# The O'Malley formula for dissociative attachment

## Statement

In dissociative attachment a diatomic molecule in vibrational level $v$ captures an electron, and the temporary anion separates before the electron detaches again:

$$e^- + \mathrm{AB}(v)\;\to\;\mathrm{AB}^-\;\to\;\mathrm{A}+\mathrm{B}^- .$$

Under the six premises listed below, the cross section at electron energy $E=\hbar^2k^2/2m_e$ is

$$\sigma_v(E)=\sigma_{\rm cap}\,e^{-\rho},\qquad \sigma_{\rm cap}=\frac{2\pi^2}{k^2}\,g\,\frac{\Gamma_{\rm in}(R_E)\,|\chi_v(R_E)|^2}{|V_r'(R_E)|},\tag{1}$$

$$\rho=\int_{R_E}^{R_c}\frac{\Gamma(R)\,dR}{\hbar\,u(R)},\qquad u(R)=\sqrt{\frac{2\,[E_t-V_r(R)]}{\mu}} .\tag{2}$$

The symbols have these meanings.

- $R$ is the internuclear distance and $\mu$ the reduced mass of the nuclei. A prime on a function denotes its derivative.
- $\chi_v$ is the real vibrational function, of energy $E_v$, in the potential $V_0(R)$ of the neutral molecule, with $\int\chi_v^2\,dR=1$. The total energy is $E_t=E_v+E$.
- $V_r(R)$ is the potential of the anion resonance and $\Gamma(R)$ its full width, so that $\Gamma/\hbar$ is the detachment rate. $\Gamma_{\rm in}$ is the partial width for the entrance channel.
- $R_E$ is the turning point on the anion curve, $V_r(R_E)=E_t$, and $R_c$ is the point where $V_r$ crosses $V_0$. The classical speed of separation is $u(R)$.
- $g=g_r/(2g_0)$, where $g_r$ and $g_0$ are the electronic degeneracies, spin included, of the anion and of the neutral molecule.

The capture factor $\sigma_{\rm cap}$ is the vibrational density reflected in the anion curve onto the energy axis. The survival factor $e^{-\rho}$ is the probability of reaching $R_c$ without detachment. At fixed $E_t$ it has the form $\exp(-c\sqrt\mu)$, with $c$ independent of the nuclear masses.

## Premises

**1. Nuclear motion.** The molecular axis keeps its direction during the collision, and all directions are equally likely. The nuclear kinetic energy is $T=-(\hbar^2/2\mu)\,d^2/dR^2$. Electrons and molecules are unpolarised, and the recoil of the molecule is dropped.

**2. Electronic states.** The basis consists of one discrete anion state $\phi_d$, of energy $V_d(R)$, and of continuum states $\phi_{\alpha\varepsilon}$ orthogonal to it and normalised to $\delta_{\alpha\alpha'}\delta(\varepsilon-\varepsilon')$. A channel $\alpha$ comprises a neutral state of potential $V_\alpha(R)$ and an angular function of the free electron, whose energy is $\varepsilon$. The electronic Hamiltonian is diagonal within the continuum and couples it to $\phi_d$ through real elements $M_\alpha(\varepsilon,R)$. The lowest neutral state has one coupled channel, the entrance channel $\alpha=0$. The basis is diabatic: its derivatives with respect to $R$ are dropped.

**3. Locality.** The energy of the electron that enters or leaves through channel $\alpha$ is replaced, in the couplings and energy denominators, by the vertical energy $\varepsilon_\alpha(R)=V_r(R)-V_\alpha(R)$.

**4. Curves.** The equation $V_r(R)=E_t$ has a single root $R_E<R_c$, with $F=-V_r'(R_E)>0$. Beyond $R_c$ the anion curve stays below $V_0$ and approaches a limit $V_r(\infty)<E_t$ faster than $1/R$. The origin lies deep in the classically forbidden region, so the regular nuclear wave is the one that decays towards small $R$.

**5. Semiclassical motion.** Define the lengths

$$\ell=\left(\frac{\hbar^2}{2\mu F}\right)^{1/3},\qquad \gamma=\frac{\Gamma(R_E)}{2F}.\tag{3}$$

Within a distance $x_1\gg\ell,\gamma$ of $R_E$, the potential $V_r$ is treated as linear and $\Gamma$ as constant. Farther out the WKB approximation holds and $\Gamma\ll E_t-V_r$, so the local wave number is taken to first order in $\Gamma$.

**6. Reflection.** The function $s(R)=\sqrt{\Gamma_{\rm in}(R)}\,\chi_v(R)$ is composed of wave numbers $|q|\lesssim1/L$, with $\gamma/L\ll1$ and $(\ell/L)^3\ll1$. Its overlap with the anion wave is collected within the linear interval of premise 5.

## Derivation

### Step 1. The nuclear equation of the anion

Let $\chi_{\alpha n}$, with energies $E_{\alpha n}$, be the complete set of nuclear states in $V_\alpha$; sums over $n$ include the dissociation continuum, and $\chi_{0v}=\chi_v$. By premise 2 the stationary state of energy $E_t$ is

$$\Psi=\phi_d\,\xi(R)+\sum_{\alpha,n}\int_0^\infty d\varepsilon\;b_{\alpha n}(\varepsilon)\,\phi_{\alpha\varepsilon}\,\chi_{\alpha n}(R).$$

Projecting the Schrödinger equation on $\phi_d$ and on $\phi_{\alpha\varepsilon}\chi_{\alpha n}$ gives

$$(E_t-T-V_d)\,\xi=\sum_{\alpha,n}\int_0^\infty d\varepsilon\;M_\alpha(\varepsilon,R)\,\chi_{\alpha n}(R)\,b_{\alpha n}(\varepsilon),\tag{4}$$

$$(E_t-E_{\alpha n}-\varepsilon)\,b_{\alpha n}(\varepsilon)=\int dR'\,\chi_{\alpha n}(R')\,M_\alpha(\varepsilon,R')\,\xi(R').$$

The second equation is solved by an incident wave of unit amplitude in the entrance channel plus outgoing waves, which the term $+i0$ selects:

$$b_{\alpha n}(\varepsilon)=\delta_{\alpha0}\,\delta_{nv}\,\delta(\varepsilon-E)+\frac{\int dR'\,\chi_{\alpha n}(R')\,M_\alpha(\varepsilon,R')\,\xi(R')}{E_t-E_{\alpha n}-\varepsilon+i0}.$$

Insert this in (4). The incident wave produces the source $M_0(E,R)\chi_v(R)$. In the remaining term, $E_t-E_{\alpha n}$ is the energy of the departing electron, and premise 3 replaces it by $\varepsilon_\alpha(R)$. The denominator then no longer depends on $n$, and the closure relation $\sum_n\chi_{\alpha n}(R)\chi_{\alpha n}(R')=\delta(R-R')$ reduces the term to $\xi(R)$ times

$$\sum_\alpha\int_0^\infty\frac{M_\alpha^2(\varepsilon,R)\,d\varepsilon}{\varepsilon_\alpha(R)-\varepsilon+i0}=\Delta(R)-\frac i2\,\Gamma(R).$$

By the identity $1/(x+i0)=\mathrm{P}(1/x)-i\pi\delta(x)$, the shift $\Delta$ is the principal value of the integral, and

$$\Gamma(R)=2\pi\sum_{\alpha:\ \varepsilon_\alpha>0}M_\alpha^2\big(\varepsilon_\alpha(R),R\big).$$

The resonance potential is defined by $V_r=V_d+\Delta$, and $\Gamma_{\rm in}$ is the term $\alpha=0$ of this sum. Beyond $R_c$ every $\varepsilon_\alpha$ is negative, so both widths vanish there. Premise 3 also turns the source into $\sqrt{\Gamma_{\rm in}/2\pi}\,\chi_v$, where the sign of $M_0$ is taken as positive. Equation (4) becomes

$$\xi''+Q^2\xi=\frac{2\mu}{\hbar^2}\,\frac{s(R)}{\sqrt{2\pi}},\qquad Q^2=\frac{2\mu}{\hbar^2}\left[E_t-V_r+\frac i2\,\Gamma\right].\tag{5}$$

No fragments come in from infinity. Hence $\xi$ is regular at small $R$ and proportional to $e^{iKR}$ at large $R$, where $K=\mu u_\infty/\hbar$ and $u_\infty=u(\infty)$.

### Step 2. From flux to cross section

An energy-normalised radial wave of a particle with speed $u_e$ has the asymptotic form $\sqrt{2/(\pi\hbar u_e)}\,\sin(kr+\delta)$. Its incoming part has squared amplitude $1/(2\pi\hbar u_e)$ and therefore carries the flux $1/(2\pi\hbar)$. This is the electron flux supplied in step 1. The fragments carry away the flux $u_\infty|\xi(\infty)|^2$, so an electron in the entrance channel causes dissociation with probability

$$P=2\pi\hbar\,u_\infty\,|\xi(\infty)|^2 .\tag{6}$$

A plane wave of unit amplitude has the partial-wave expansion $4\pi\sum_{lm}i^l j_l(kr)\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r})$. The incoming part of $j_l(kr)$ has modulus $1/(2kr)$ at large $r$. The incoming flux in one partial wave, divided by the flux density of the plane wave, is thus the area $(4\pi^2/k^2)\,|Y_{lm}(\hat{\mathbf k})|^2$. Averaging over the direction of the axis replaces $|Y_{lm}|^2$ by $1/4\pi$ and leaves $\pi/k^2$. The same average holds for any normalised combination of partial waves, because the cross terms average to zero.

Each of the $g_r$ degenerate anion states couples to its own normalised combination of the electron's partial waves and the $2g_0$ internal states of electron and molecule. By premise 1 each internal state has the weight $1/(2g_0)$. The squared coefficients of a combination add to one, so each anion state contributes the area $\pi/k^2$ with this weight. Therefore

$$\sigma=\frac{\pi}{k^2}\,g\,P .\tag{7}$$

### Step 3. The cross section as an overlap

Let $f$ and $h$ solve (5) without its source, with $f$ regular and $h\to e^{iKR}$. Their Wronskian $w=fh'-f'h$ is constant, since the equation contains no first derivative. The required solution is

$$\xi(R)=\frac{2\mu}{\hbar^2\sqrt{2\pi}\;w}\left[h(R)\int_0^R f s\,dR'+f(R)\int_R^\infty h s\,dR'\right].$$

On differentiating once, the terms from the limits of integration cancel. On differentiating again they give $(fh'-f'h)s=ws$, which reproduces the source. The solution is proportional to $f$ at small $R$ and to $h$ at large $R$, as the boundary conditions demand.

Fix the scale of $f$ by giving its incoming part the amplitude of an energy-normalised wave. Up to a constant phase,

$$f\to\frac{e^{-iKR}+\eta\,e^{iKR}}{\sqrt{2\pi\hbar u_\infty}},\qquad |w|^2=\frac{4K^2}{2\pi\hbar u_\infty}=\frac{2\mu^2u_\infty}{\pi\hbar^3}.\tag{8}$$

The reflection amplitude $\eta$ drops out of $w$. With $I=\int_0^\infty fs\,dR$, the outgoing amplitude obeys

$$|\xi(\infty)|^2=\frac{4\mu^2}{2\pi\hbar^4}\,\frac{|I|^2}{|w|^2}=\frac{|I|^2}{\hbar u_\infty}.$$

Equation (6) gives $P=2\pi|I|^2$, and (7) gives

$$\sigma_{\rm loc}=\frac{2\pi^2}{k^2}\,g\,|I|^2,\qquad I=\int_0^\infty f(R)\,\sqrt{\Gamma_{\rm in}(R)}\;\chi_v(R)\,dR .\tag{9}$$

This is the cross section of the local model. It rests on premises 1 to 4.

### Step 4. The anion wave and the survival factor

In the linear interval of premise 5, $E_t-V_r=F(R-R_E)$. With the lengths (3),

$$Q^2=\frac{R-z}{\ell^3},\qquad z=R_E-i\gamma ,$$

so the width moves the turning point to the complex position $z$. In the variable $y=(R-z)/\ell$ the homogeneous equation is $d^2f/dy^2+yf=0$. Its solution that decays towards small $R$ is the Airy function

$$f=C\,\mathrm{Ai}(-y).\tag{10}$$

The constant $C$ follows from joining (10) to (8). For large $y$,

$$\mathrm{Ai}(-y)\simeq\pi^{-1/2}\,y^{-1/4}\sin\left(\tfrac23y^{3/2}+\tfrac\pi4\right).$$

Since $Q=y^{1/2}/\ell$, this is the WKB wave

$$f\simeq\frac{C}{\sqrt{\pi\ell Q}}\,\sin\left(\Phi+\frac\pi4\right),\qquad\Phi(R)=\int_z^RQ\,dR',$$

and by premise 5 this form continues to infinity. Its incoming part is proportional to $e^{-i\Phi}$, whose modulus is $e^{\mathrm{Im}\,\Phi}$.

To find $\mathrm{Im}\,\Phi$, divide the path at $R_1=R_E+x_1$. On the inner part, $x_1\gg\gamma$ allows an expansion to first order in $\gamma$:

$$2\,\mathrm{Im}\,\Phi(R_1)=\frac43\,\mathrm{Im}\left(\frac{x_1+i\gamma}{\ell}\right)^{3/2}\simeq\frac{2\gamma\sqrt{x_1}}{\ell^{3/2}}=\frac{\Gamma(R_E)}{\hbar}\sqrt{\frac{2\mu x_1}{F}} .$$

The last expression equals $\int_{R_E}^{R_1}\Gamma\,dR/(\hbar u)$, because $u=\sqrt{2F(R-R_E)/\mu}$ in this interval. On the outer part,

$$Q=\frac{\mu u}{\hbar}\sqrt{1+\frac{i\Gamma}{\mu u^2}}\simeq\frac{\mu u}{\hbar}+\frac{i\Gamma}{2\hbar u},$$

so $2\,\mathrm{Im}\,Q=\Gamma/(\hbar u)$ is the same integrand. It vanishes beyond $R_c$. The two parts add to $2\,\mathrm{Im}\,\Phi(\infty)=\rho$, with $\rho$ given by (2).

The incoming part of the WKB wave therefore has the squared amplitude $|C|^2e^{\rho}/(4\pi\ell K)$ at infinity. Equating it to the value $1/(2\pi\hbar u_\infty)$ required by (8), and using $2\mu/\hbar^2=1/(F\ell^3)$, gives

$$|C|^2=\frac{2\mu\ell}{\hbar^2}\,e^{-\rho}=\frac{e^{-\rho}}{F\ell^2}.\tag{11}$$

### Step 5. The reflection principle

By premise 6 the overlap $I$ can be evaluated with (10) along the whole axis. The integral representation $\mathrm{Ai}(-y)=(2\pi)^{-1}\int e^{i(t^3/3-ty)}\,dt$ has the Fourier inverse

$$\int_{-\infty}^{\infty}\mathrm{Ai}(-y)\,e^{ity}\,dy=e^{it^3/3}.$$

Write $s(R)=\int\hat s(q)\,e^{iqR}\,dq$. For real $z$, the substitution $R=z+\ell y$ with $t=q\ell$ gives

$$I=C\ell\int\hat s(q)\,e^{iqz}\,e^{iq^3\ell^3/3}\,dq .$$

Both sides are analytic in $z$, so the relation continues to $z=R_E-i\gamma$, where $e^{iqz}=e^{iqR_E}e^{q\gamma}$. Premise 6 makes the exponent $q\gamma+iq^3\ell^3/3$ small. Expand its exponential and replace each factor $q$ by $-i\,d/dR$:

$$I=C\ell\left[s-i\gamma\,s'-\frac{\ell^3}{3}\,s'''+\dots\right]_{R=R_E}.\tag{12}$$

The second and third terms are of order $\gamma/L$ and $(\ell/L)^3$ relative to the amplitude of $s$. In leading order the anion wave thus acts as $C\ell\,\delta(R-R_E)$. With (11),

$$|I|^2=|C|^2\ell^2\,s^2(R_E)=\frac{\Gamma_{\rm in}(R_E)\,\chi_v^2(R_E)}{F}\;e^{-\rho}.$$

The length $\ell$ has cancelled. Inserting this in (9), with $F=|V_r'(R_E)|$, proves (1).

## Consequences

**Survival probability.** Along the classical path that starts from rest at $R_E$, the time element is $dt=dR/u$. A population obeying $dN/dt=-\Gamma N/\hbar$ is reduced on this path by $\exp(-\int\Gamma\,dt/\hbar)=e^{-\rho}$. Beyond $R_c$ it stays constant.

**Mass dependence.** The electronic quantities $V_r$ and $\Gamma$ do not contain the nuclear masses. Inserting $u$ in (2) gives

$$\rho=c\sqrt\mu,\qquad c=\frac1\hbar\int_{R_E}^{R_c}\frac{\Gamma(R)\,dR}{\sqrt{2\,[E_t-V_r(R)]}} .\tag{13}$$

At the same $E_t$, a change of reduced mass from $\mu_1$ to $\mu_2$ raises the survival factor to the power $\sqrt{\mu_2/\mu_1}$. The capture factor depends on the mass through $\chi_v$ and through $E=E_t-E_v$.

**Area of the band.** Differentiating $V_r(R_E)=E_v+E$ gives $|dE|=F\,dR_E$. Over corresponding intervals of energy and turning point, (1) therefore yields

$$\int k^2\sigma_v\,dE=2\pi^2g\int\Gamma_{\rm in}(R_E)\,\chi_v^2(R_E)\,e^{-\rho}\,dR_E .$$

**Nodes and antinodes.** At a node of $\chi_v$ the first term of (12) vanishes, and the derivative terms lead. At an antinode $\chi_v'=0$. Differentiating the vibrational equation $\chi_v''=(2\mu/\hbar^2)(V_0-E_v)\chi_v$ then gives $\chi_v'''=(2\mu/\hbar^2)V_0'\chi_v$. If $\Gamma_{\rm in}$ is constant near that point, (12) becomes

$$I=C\ell\,s(R_E)\left[1-\frac{V_0'(R_E)}{3F}+\dots\right].\tag{14}$$

The first-order correction at an antinode is thus set by the ratio of the slopes of the two curves.

## Illustration: a model of H₂ in levels 0 to 5

Consider the reaction $e^-+\mathrm{H_2}(v)\to\mathrm H+\mathrm H^-$ in an ion source whose gas contains the levels $v=0$ to $5$. The atomic mass is 1.008 amu, and $\mu$ is half of it. A singlet molecule and a doublet $\Sigma$ anion have $g=1$. All parameters of the curves and of the width are assumed, and the results are those of this model.

**Neutral molecule.** Take the Morse potential $V_0=D\,[1-e^{-\beta(R-R_0)}]^2$ with the assumed values $D$ = 4.7 eV, $\beta$ = 1.9 Å⁻¹ and $R_0$ = 0.74 Å. Its eigenvalues and eigenfunctions on the whole axis are

$$E_v=D\left[1-\left(1-\frac{v+1/2}{\lambda}\right)^2\right],\qquad\chi_v=N_v\,\zeta^{\lambda-v-1/2}\,e^{-\zeta/2}\,L_v^{(2\lambda-2v-1)}(\zeta),$$

$$\lambda=\frac{\sqrt{2\mu D}}{\hbar\beta},\qquad\zeta=2\lambda\,e^{-\beta(R-R_0)},\qquad N_v^2=\frac{\beta\,(2\lambda-2v-1)\,v!}{(2\lambda-v-1)!}.$$

Here $L_v^{(a)}$ is an associated Laguerre polynomial, the factorial of a non-integer is defined by the gamma function, and $\lambda$ = 17.7.

**Anion.** For $R\le R_c$ take

$$V_r=V_*-F\,(R-R_0),\qquad\Gamma=\Gamma_{\rm in}=\Gamma_*\,\frac{R_c-R}{R_c-R_0},$$

with the assumed values $V_*$ = 12 eV, $F$ = 10 eV/Å and $\Gamma_*$ = 1 eV. The curves cross at $R_c$ = 1.63 Å, and $\ell$ = 0.0746 Å. Beyond $R_c$ the anion curve is taken to leave the straight line smoothly, without reflecting the outgoing wave, and to approach an assumed limit of 4 eV.

With $d=R_c-R_E$ and $x=R-R_E$, the exponent (2) is

$$\rho=\frac{\Gamma(R_E)}{\hbar}\sqrt{\frac{\mu}{2F}}\int_0^d\frac{1-x/d}{\sqrt x}\,dx=\frac43\,\frac{\Gamma(R_E)}{\hbar}\sqrt{\frac{\mu d}{2F}} .\tag{15}$$

Since $\Gamma(R_E)$ is proportional to $d$, the exponent varies as $d^{3/2}$.

**Choice of energies.** For each level, the electron energy is chosen so that $R_E$ is the outermost antinode of $\chi_v$. The slope of the Morse potential is at most $D\beta/2$, so the term $V_0'/3F$ in (14) is at most 0.15. The lowest total energy among the six cases is 6.27 eV, which lies above the dissociation limit of the anion.

**Solution of the local model.** For these curves (9) can be evaluated without the expansions of steps 4 and 5. Put $a=\Gamma_*/[2(R_c-R_0)]$. For $R<R_c$ the function $Q^2$ is linear in $R$ with a complex slope, and the regular solution is proportional to

$$f_0=\mathrm{Ai}\left(-\frac{R-\tilde z}{\tilde\ell}\right),\qquad\tilde z=\frac{FR_E-iaR_c}{F-ia},\qquad\tilde\ell=\left[\frac{\hbar^2}{2\mu(F-ia)}\right]^{1/3},$$

with the principal cube root. Just beyond $R_c$ the outgoing solution is $h_0=\mathrm{Bi}(-y)+i\,\mathrm{Ai}(-y)$, now with $y=(R-R_E)/\ell$. The Airy Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ shows that $h_0$ carries the flux $\hbar/(\pi\mu\ell)$.

In (8), $u_\infty$ is the flux of $h$, and both this flux and $|w|^2$ scale with the squared amplitude of $h$. The normalised $f$ and the function $h_0$ therefore have $|w|^2=2\mu/(\pi^2\hbar^2\ell)=1/(\pi^2F\ell^4)$. With $w_0=f_0h_0'-f_0'h_0$ evaluated at $R_c$, equation (9) becomes

$$\sigma_{\rm loc}=\frac{2\pi^2g}{k^2}\;\frac{\left|\int^{R_c}f_0\,\sqrt{\Gamma}\,\chi_v\,dR\right|^2}{\pi^2F\ell^4\,|w_0|^2}.\tag{16}$$

**Results.** The table lists $\sigma_{\rm cap}$ and $\sigma_v$ from (1), $\rho$ from (15), and the ratio of (16) to (1).

| $v$ | $R_E$ (Å) | $E$ (eV) | $\Gamma(R_E)$ (eV) | $\chi_v^2(R_E)$ (Å⁻¹) | $\sigma_{\rm cap}$ (Å²) | $\rho$ | $\sigma_v$ (Å²) | $\sigma_{\rm loc}/\sigma_v$ |
|---|---|---|---|---|---|---|---|---|
| 0 | 0.755 | 11.59 | 0.983 | 4.44 | 2.83 | 3.01 | 0.140 | 1.02 |
| 1 | 0.908 | 9.56 | 0.811 | 3.41 | 2.18 | 2.25 | 0.229 | 0.85 |
| 2 | 1.018 | 7.98 | 0.687 | 3.09 | 2.00 | 1.75 | 0.345 | 0.80 |
| 3 | 1.118 | 6.54 | 0.574 | 2.88 | 1.90 | 1.34 | 0.497 | 0.77 |
| 4 | 1.216 | 5.16 | 0.464 | 2.73 | 1.85 | 0.976 | 0.696 | 0.75 |
| 5 | 1.313 | 3.80 | 0.354 | 2.60 | 1.82 | 0.650 | 0.951 | 0.74 |

The last column measures the combined effect of premises 5 and 6. At these six energies the local cross section differs from (1) by at most 26 per cent.

From $v=0$ to $v=5$ the cross section (1) rises by a factor of 6.79. This is the product of a factor 0.644 from capture and a factor 10.5 from survival, so the rise is carried by the survival factor. The outermost antinode moves towards $R_c$ as $v$ grows, which shortens the path $d$ and lowers the width along it.

The reflection principle of step 5 maps each lobe of $\chi_v^2$ onto a peak in electron energy, as the figure shows for the cross section (1) of the levels $v=0$, $2$ and $5$, with $F$ = 10 eV/Å and $\Gamma_*$ = 1 eV. The outermost lobe gives the peak of lowest energy, which grows and moves down in energy as $v$ rises, while the survival factor suppresses the peaks of the inner lobes. The points are the local cross sections (16) at the tabulated energies of these three levels, close to the curve for $v=0$ and below the curves for $v=2$ and $5$.

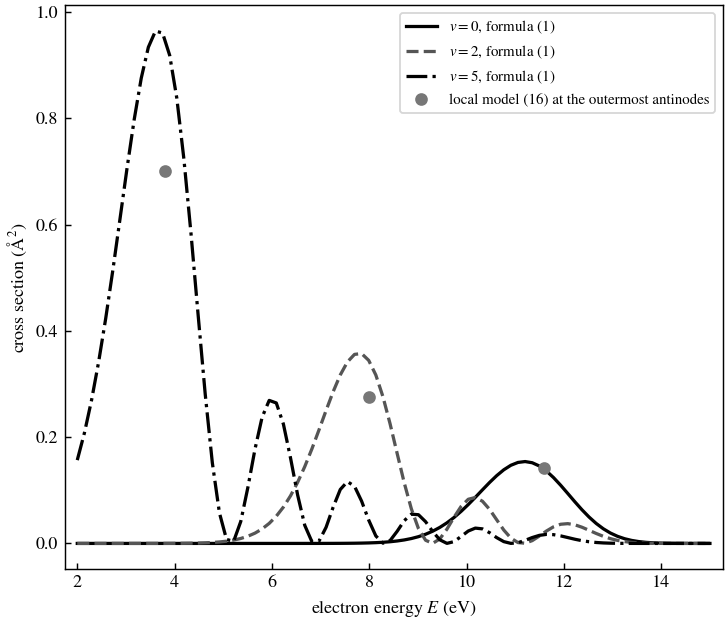

By (13), doubling the reduced mass at the same total energy multiplies the survival factor by $\exp[-(\sqrt2-1)\rho]$. This multiplier is 0.288 at the total energy of the first row and 0.764 at that of the last, so the isotope effect on survival in the model is weaker at the antinode of $v=5$ than at that of $v=0$.